THE TWO-PARTICLE FUNCTION AS A SOURCE DERIVATIVE: INFERRING THE VERTEX OF THE ELECTRON GAS

1. The data and the task

Take a uniform, spin-unpolarised electron gas in a neutralising background at zero temperature, with rs = 3.93 . Add a weak static potential energy U(r) = U₀ cos(q·r). The density n₀ acquires a modulation n_q cos(q·r), and we record the slope

s = −d(n_q/n₀)/dU₀ at U₀ = 0

for four values of x = q/kF, where kF is the Fermi wave number. The values below were made for this exercise and are rounded like the output of a ground-state calculation.

x | s (1/eV)
0.6 | 0.0611
1.0 | 0.1507
1.4 | 0.2378
1.8 | 0.2601

Each slope has an independent error of zero mean and relative standard deviation ε = 0.5 %. Your task is to infer the strength and range of a model vertex correction, with their errors, and to predict the static structure factor at x = 1.2. The data are one-particle expectation values and the structure factor is a two-particle quantity, so we first derive the identity that connects them.

2. Conventions

Formulas are in Hartree atomic units. The Coulomb interaction is v(q) = 4π/q², and

kF = (9π/4)^(1/3)/rs,  n₀ = kF³/(3π²),  EF = kF²/2,  N_F = kF/π²,

where N_F is the free density of states at the Fermi level for both spins. Then N_F v = λ/x² with λ = 4/(πkF). Here kF = 0.4883 per bohr, EF = 3.245 eV and λ = 2.607.

A label 1 stands for (r₁, σ₁, t₁), and ∫d1 includes the spin sum. In 1⁺ the time is later by an infinitesimal. The instantaneous interaction is v(1,2) = δ(t₁ − t₂)/|r₁ − r₂|, and h contains the kinetic energy and the background potential. The fields ψ and the density n̂ = ψ†ψ evolve with the interacting Hamiltonian without the source. Its ground state |0⟩ is taken to be nondegenerate in a finite box, and the infinite-volume limit comes last.

The source enters through Z = exp[−i∫d3 U(3)n̂(3)]. With T the fermionic time ordering, define

⟨X⟩ = ⟨0|T[Z X]|0⟩ / ⟨0|T[Z]|0⟩,
G(1,2) = −i⟨ψ(1)ψ†(2)⟩,
G₂(1,3;2,4) = −⟨ψ(1)ψ(3)ψ†(4)ψ†(2)⟩.

The density is n(1) = −iG(1,1⁺).

3. The source derivative

Differentiating Z with respect to U(3) inserts −i n̂(3) into the time-ordered product. The quotient rule, applied to numerator and denominator of ⟨X⟩, gives

δ⟨X⟩/δU(3) = −i[⟨X n̂(3)⟩ − ⟨X⟩ n(3)].  (1)

Put X = −iψ(1)ψ†(2). Under T we have ψ(3)ψ†(3⁺) = −n̂(3), and this pair of fermion operators moves without a change of sign. Hence ⟨ψ(1)ψ†(2)n̂(3)⟩ = G₂(1,3;2,3⁺). With i n(3) = G(3,3⁺), equation (1) becomes

δG(1,2)/δU(3) = G(1,2)G(3,3⁺) − G₂(1,3;2,3⁺).  (2)

Now differentiate G with respect to t₁. The jump of the time ordering at t₁ = t₂ gives δ(1,2), the commutator of ψ with the source gives U(1)ψ(1), and its commutator with the Hamiltonian gives hψ(1) + ∫d3 v(1⁺,3)n̂(3)ψ(1). The label 1⁺ keeps n̂ to the left of ψ. Thus

[i∂/∂t₁ − h(1) − U(1)]G(1,2) + i∫d3 v(1⁺,3)G₂(1,3;2,3⁺) = δ(1,2).

Eliminate G₂ with (2). The product GG produces the Hartree potential V_H(1) = ∫d3 v(1,3)n(3), leaving

[i∂/∂t₁ − h(1) − U(1) − V_H(1)]G(1,2) − i∫d3 v(1⁺,3) δG(1,2)/δU(3) = δ(1,2).  (3)

This equation is closed in the functional G[U]. The source is set to zero after the derivative has been taken.

Setting 2 = 1⁺ in (2) and multiplying by −i gives the density response:

χ(1,3) = δn(1)/δU(3) = −i[⟨n̂(1)n̂(3)⟩ − n(1)n(3)].  (4)

From here on, Fourier transforms of response functions refer to the density summed over spin. For a static source switched on adiabatically, n_q = χ(q,0)U₀ to first order. Since n₀/N_F = 2EF/3, each datum fixes the dimensionless response

R = −χ(q,0)/N_F = (2/3)EF s.  (5)

By (4), each slope therefore measures a time integral of the two-particle function, with the product of the densities subtracted.

4. From the closed equation to the vertex

Define the self-energy by

∫d3 Σ(1,3)G(3,2) = i∫d3 v(1⁺,3) δG(1,2)/δU(3).

With the total potential V = U + V_H, equation (3) reads G⁻¹ = i∂/∂t − h − V − Σ. The vertex function is

Γ(1,2;3) = −δG⁻¹(1,2)/δV(3) = δ(1,2)δ(1,3) + δΣ(1,2)/δV(3).  (6)

Varying GG⁻¹ = 1 gives δG = −G(δG⁻¹)G, so the chain rule yields

δG(1,2)/δU(3) = ∫d4 d5 d6 G(1,4)Γ(4,5;6)G(5,2) δV(6)/δU(3).

Insert this in the definition of Σ and write W(1,6) = ∫d3 v(1,3) δV(6)/δU(3) for the screened interaction. The same variation of G, taken at equal arguments, gives the polarisability P = δn/δV. The results are Hedin's equations for Σ and P:

Σ(1,2) = i∫d3 d4 G(1,3)W(1⁺,4)Γ(3,2;4),
P(1,2) = −i∫d3 d4 G(1,3)Γ(3,4;2)G(4,1⁺).

In the uniform gas δn = P δV and δV = δU + v δn, so

1/χ = 1/P − v.  (7)

5. The model

We make three assumptions.

(A) The change of the self-energy in (6) is a local potential, δΣ(1,2) = δ(1,2)∫d3 f(1,3)δn(3), with an instantaneous, spin-independent kernel f.

(B) The two Green's functions in P are those of the free gas, so that Γ = 1 would give the Lindhard function χ₀.

(C) The kernel has an unknown strength φ₀ and an unknown range ℓ:

φ(x) = −N_F f(q) = φ₀/(1 + ℓ²q²).

In real space this f is proportional to exp(−r/ℓ)/r.

By (A), equation (6) reduces to Γ = 1 + fP, and by (B), P = χ₀Γ. Solving these and using (7),

Γ = 1/(1 − fχ₀),  1/χ = 1/χ₀ − v − f.  (8)

At imaginary frequency ω = iu write χ₀ = −N_F L, with ν = u/(q kF) and z = x/2. Summing the free particle-hole excitations over slices of the Fermi sphere at height p kF along q gives

L(x,ν) = (1/(2x)) ∫ dp (1 − p²)(p + z)/[(p + z)² + ν²],

with p from −1 to 1. For x < 2 and ν ≥ 0 the integral is

L = 1/2 + [(1 − z² + ν²)/(8z)] ln{[(1 + z)² + ν²]/[(1 − z)² + ν²]} − (ν/2)[π − arctan(ν/(1 + z)) − arctan(ν/(1 − z))].

Its static value is

L(x) = 1/2 + [(4 − x²)/(8x)] ln[(2 + x)/(2 − x)],

which tends to 1 as x → 0. In these variables (8) becomes the forward model

1/R = 1/L + λ/x² − φ.  (9)

6. Inverting each point

Equation (9) gives one value of the kernel per datum:

φ = 1/L + λ/x² − 1/R.

We propagate errors to first order and treat rs and x as free of error. Then δφ = δR/R² = (1/R) δs/s, and the standard deviation is σ_φ = ε/R.

Assumption (C) makes the reciprocal y = 1/φ linear in x²:

y = a + b x²,  a = 1/φ₀,  b = (ℓkF)²/φ₀.

Since δy = −y² δφ, its standard deviation is σ_y = εy²/R.

x | L | R | φ | y
0.6 | 0.9694 | 0.1322 | 0.708 ± 0.038 | 1.413 ± 0.076
1.0 | 0.9120 | 0.3260 | 0.636 ± 0.015 | 1.572 ± 0.038
1.4 | 0.8159 | 0.5144 | 0.612 ± 0.010 | 1.635 ± 0.026
1.8 | 0.6554 | 0.5626 | 0.553 ± 0.009 | 1.808 ± 0.029

The relative error of φ is ε multiplied by 1/(φR). This factor is 3.2 at x = 1.8 and 11 at x = 0.6, and for x → 0 it grows as λ/(φ₀x²). At long wavelength the Hartree term λ/x² dominates 1/R, and φ is the difference of two large numbers.

7. Fitting the parameters

Minimise Q = Σᵢ wᵢ(yᵢ − a − b xᵢ²)² with fixed weights wᵢ = 1/σ_y,ᵢ², where Σᵢ sums over the four points. Define

M₀ = Σᵢ wᵢ,  M₁ = Σᵢ wᵢxᵢ²,  M₂ = Σᵢ wᵢxᵢ⁴,  D = M₀M₂ − M₁².

Setting both derivatives of Q to zero gives

a = Σᵢ wᵢ(M₂ − M₁xᵢ²)yᵢ/D,
b = Σᵢ wᵢ(M₀xᵢ² − M₁)yᵢ/D.  (10)

Both are linear in the independent yᵢ, whose variances are 1/wᵢ. For example, the variance of a is Σᵢ wᵢ(M₂ − M₁xᵢ²)²/D², which collapses to M₂/D. In the same way,

σ_a² = M₂/D,  σ_b² = M₀/D,  cov(a,b) = −M₁/D.

The data give a = 1.419 ± 0.043 and b = 0.118 ± 0.018, with correlation coefficient -0.92. The model parameters are φ₀ = 1/a and ℓ = √(b/a)/kF. Differentiating these,

σ(φ₀) = σ_a/a²,
(σ_ℓ/ℓ)² = (1/4)[σ_a²/a² + σ_b²/b² − 2 cov(a,b)/(ab)].

The inferred values are

φ₀ = 0.705 ± 0.021,
ℓ = 0.313 ± 0.029 Å.

To check the solution, put them back into (9) and (5). The last column uses φ = 0, that is Γ = 1, the random-phase approximation (RPA). All slopes are in 1/eV.

x | datum | fit | RPA
0.6 | 0.0611 | 0.0609 | 0.0559
1.0 | 0.1507 | 0.1514 | 0.1248
1.4 | 0.2378 | 0.2371 | 0.1809
1.8 | 0.2601 | 0.2604 | 0.1984

Each fitted slope lies within one standard deviation of its datum, while each RPA slope is more than ten standard deviations too low. The minimum is Q = 1.7, against an expectation of 2 for four points and two parameters. Forcing ℓ = 0 raises it by b²/σ_b², to 43, so within the model the data require a nonzero range.

The four inverted values of φ fall with x, and the fitted kernel 1/(a + bx²) follows this fall, which the best constant kernel, φ = 0.599, misses. The curves on either side of the fit, all for rs = 3.93, mark one standard deviation of the fitted kernel, propagated from σ_a, σ_b and cov(a,b); the errors of the single points are those tabulated in section 6. The two curves spread apart towards x = 0, where φ₀ is an extrapolation beyond the data.

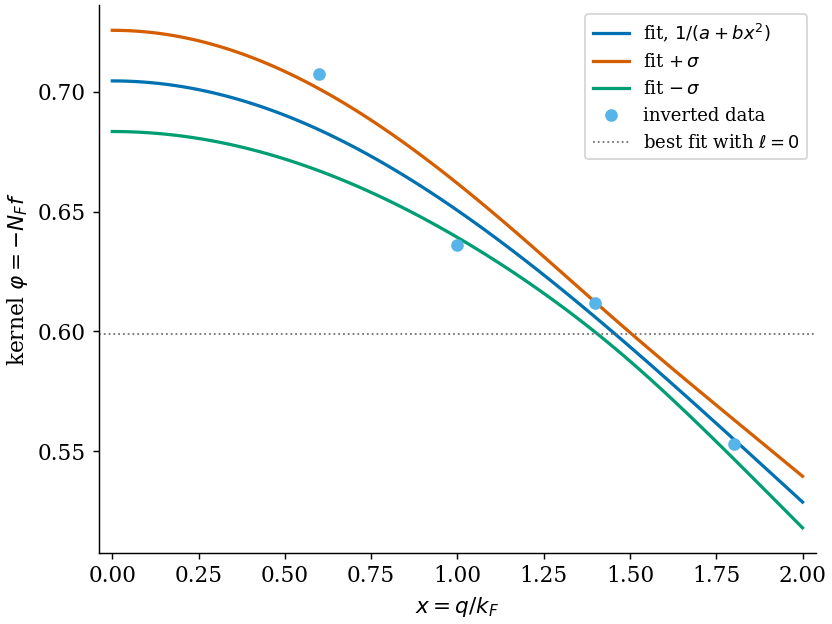

By (8) the static vertex is Γ = 1/(1 − φL). Extrapolating with (C) to q → 0, after setting ω = 0, gives

Γ₀ = a/(a − 1) = 3.39 ± 0.24,

where the error is σ_a/(a − 1)². The relative error of Γ₀ exceeds that of φ₀ by the factor φ₀/(1 − φ₀) = 2.4.

8. An error common to all points

Suppose the source amplitude is miscalibrated, so that every slope carries the same factor 1 + η. To first order δyᵢ = −ηyᵢ²/Rᵢ. These shifts enter (10) linearly, with their signs, and give

δφ₀ = (η/a²) Σᵢ wᵢ(M₂ − M₁xᵢ²)yᵢ²/(RᵢD).

For η = 0.5 % the shift is δφ₀ = 0.023, larger than the random error of φ₀. Applied to points lying on the fitted line, the same δyᵢ leave a misfit of Q = 0.28 after refitting, below the expectation 2 from random errors. An acceptable Q therefore does not rule out a calibration error of this size.

9. Predicting the two-particle function

Define the structure factor S(q) so that n₀S(q) is the spatial Fourier transform of ⟨n̂(1)n̂(3)⟩ − n₀² at equal times and U = 0. By (4), n₀S = i∫dω χ(q,ω)/(2π) over the real axis. The poles of the time-ordered χ lie below the positive and above the negative real axis, so the contour can be rotated to ω = iu:

S = −(1/(πn₀)) ∫₀^∞ du χ(q,iu) = (3x/π) ∫₀^∞ dν R(x,ν).  (11)

Here R(x,ν) = 1/[1/L(x,ν) + λ/x² − φ(x)]. Assumption (A) is the step that carries the statically inferred φ to all frequencies.

At x = 1.2 the fit gives φ = 0.629. This is below λ/x² = 1.811, and L is positive, so the integrand has no pole. Differentiating (11) and φ = 1/(a + bx²) carries the errors through:

∂S/∂φ = (3x/π) ∫₀^∞ dν R(x,ν)² = 0.107,
σ_φ = φ² √[σ_a² + 2x² cov(a,b) + x⁴σ_b²] = 0.0083,
σ_S = (∂S/∂φ) σ_φ.

The results are

free gas, 3x/4 − x³/16: S = 0.7920
RPA: S = 0.5392
fitted vertex: S = 0.5964 ± 0.0009

The Hartree term lowers S from its free value, and the fitted vertex restores part of the reduction, by more than ten times σ_S. Leaving out the negative covariance would overstate the error as 0.0021.

10. Range of validity

Equations (2) to (4) rest on an instantaneous pair interaction, a source coupled to the density and the ground-state average of section 2. The values of φ₀, ℓ, Γ₀ and S belong to the model (A) to (C), and their errors follow to first order from the stated errors of the slopes. Multiplying f by a function of frequency that equals 1 at ω = 0 leaves all four slopes unchanged but alters the integrand of (11). The static data thus do not test the instantaneous kernel, and the error quoted for S is conditional on that assumption.